# Acidity functions and the rate maximum of benzamide hydrolysis

## Definitions

- log is decimal, ln natural; $c^\circ=1$ mol/L; $c$ is the H⁺ concentration; activity coefficients $\gamma\to1$ at infinite dilution in water.
- Indicator B, with $a_H=\gamma_H c/c^\circ$:
$$H_0=pK_{BH^+}-\log\frac{[BH^+]}{[B]}=-\log\frac{a_H\gamma_B}{\gamma_{BH^+}}$$
- Overlap: two indicators in one solution with equal $\gamma_B/\gamma_{BH^+}$ have $pK_2-pK_1=\log([B_2H^+]/[B_2])-\log([B_1H^+]/[B_1])$.
- Excess acidity: $X=\log(\gamma_H\gamma_B/\gamma_{BH^+})$, so $H_0=-\log(c/c^\circ)-X$.

## Rate law

Premises: substrate S (benzamide) is dilute and in fast equilibrium with SH⁺; the slow step binds $r$ waters ($r=0$ is A1); $\log(\gamma_H\gamma_S/\gamma_{SH^+})=m^*X$ and $\log(\gamma_H\gamma_S/\gamma_\ddagger)=m^\ddagger m^*X$.

With $K$ the acidity constant of SH⁺ in mol/L and $I=[SH^+]/[S]=(c/K)10^{m^*X}$, the rate per total substrate is
$$k=\frac{k_0}{K}\,\frac{c\,a_w^r\,10^{m^\ddagger m^*X}}{1+I}$$

For $I\ll1$, $r=0$: $\log\frac{kK}{k_0c}=m^\ddagger m^*X$. If also $m^\ddagger m^*=1$, then $\log(k/k_0)=-H_0-\log(K/c^\circ)$.

## Scaling

Assumed model medium: $X=bc$, $\log a_w=-wc$. Dimensions: $k,k_0$ in s⁻¹; $c,K$ in mol/L; $b,w$ in L/mol. Set
$$q=m^*b\ln10,\quad y=qc,\quad \kappa=qK,\quad G=1-m^\ddagger+\frac{rw}{m^*b}$$
$$\frac{k}{k_0}=e^{-Gy}\frac{I}{1+I},\qquad I=\frac{y\,e^y}{\kappa}$$

- $y\to0$: $k/k_0\approx(y/\kappa)[1+(1-G-1/\kappa)y]$.
- $y\to\infty$: $k/k_0\approx e^{-Gy}(1-\kappa e^{-y}/y)$.

## Maximum

$$\frac{d\ln k}{dy}=-G+\frac{1+1/y}{1+I}=0$$

The fraction falls steadily from $\infty$ to 0, so each $G>0$ gives one maximum $y_m$; $G=0$ gives none. Equivalently $Gy^2e^y=\kappa[1+(1-G)y]$. Expanding about each limit, with $W(x)e^{W(x)}=x$:

| Regime | $y_m$ with leading correction |
|---|---|
| $\kappa\to0$ | $\sqrt{\kappa/G}-\kappa/2$ |
| $\kappa\to\infty$ at $G<1$, or $G\to0$ | $u+\frac{1}{(1-G)u}$, $u=W(\kappa(1-G)/G)$ |
| $\kappa\to\infty$, $G>1$ | $y_0-Gy_0^3e^{y_0}/\kappa$, $y_0=1/(G-1)$ |
| $G\to\infty$ | $1/G+(1-1/\kappa)/G^2$ |
| $G\to1$ | $v+(1-G)\frac{v(1+v)}{2+v}$, $v=2W(\sqrt\kappa/2)$ |

## Crossovers

- $d\ln I/d\ln c=1+y$: the medium term overtakes the concentration term at $y=1$.
- Half-protonation: $y=W(\kappa)$.
- The maximum precedes half-protonation if $G>\frac12[1+1/W(\kappa)]$, since the slope there is then negative.
- For $G>1$, the small- and large-$\kappa$ leading terms meet at $\kappa=G/(G-1)^2$.

## Numbers

Assumed model parameters: $K=$ 30 mol/L, $b=$ 0.35 L/mol, $w=$ 0.06 L/mol, $m^*=$ 0.5, $m^\ddagger=$ 1.2, $r=$ 3.

- Groups: $\kappa=$ 12.1, $G=$ 0.829.
- Medium crossover: $c=$ 2.48 mol/L.
- Half-protonation: $c=$ 4.63 mol/L.
- Maximum: $y_m=$ 1.79, $c=$ 4.43 mol/L, $H_0=$ −2.20.
- There the protonated fraction is 0.469 and $k/k_0=$ 0.107.
- The $G\to1$ formula gives $y_m\approx$ 1.77, within 1% of the root.

The model maximum precedes half-protonation: falling water activity outweighs the remaining gain in SH⁺.

The plot below shows $k/k_0$ and its two factors, the protonated fraction $I/(1+I)$ and the medium factor $e^{-Gy}$, against concentration, with the model parameters above held fixed ($\kappa=$ 12.1, $G=$ 0.829). The fraction rises and levels off towards 1 while the medium factor keeps falling, so their product passes through a maximum at $c=$ 4.43 mol/L.

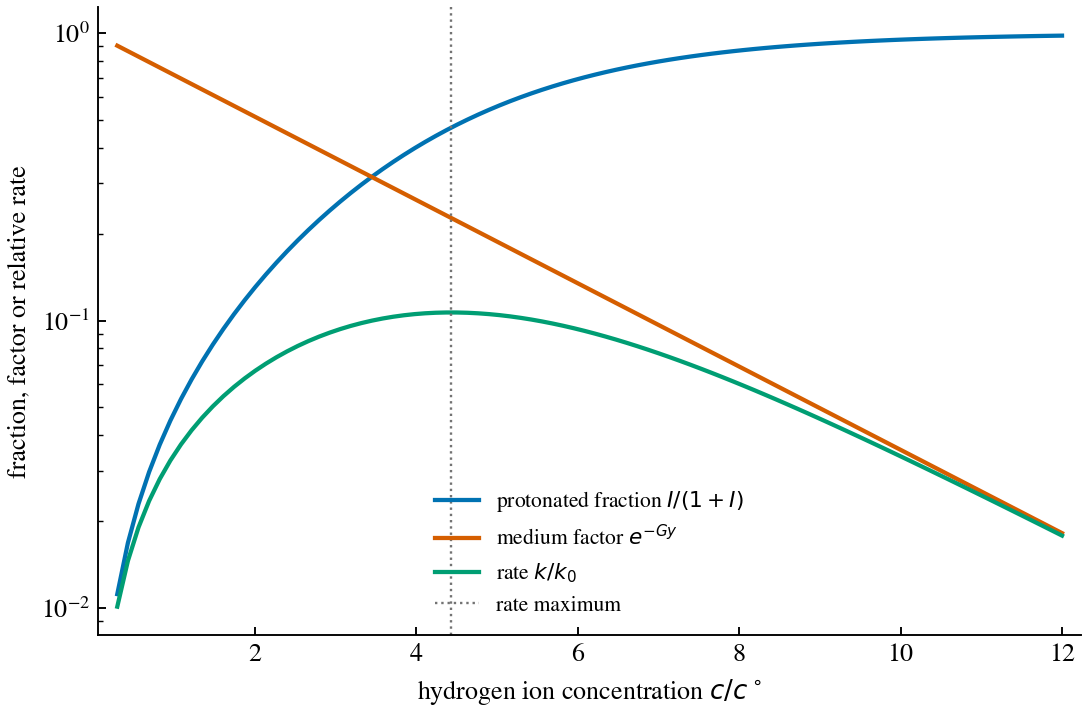

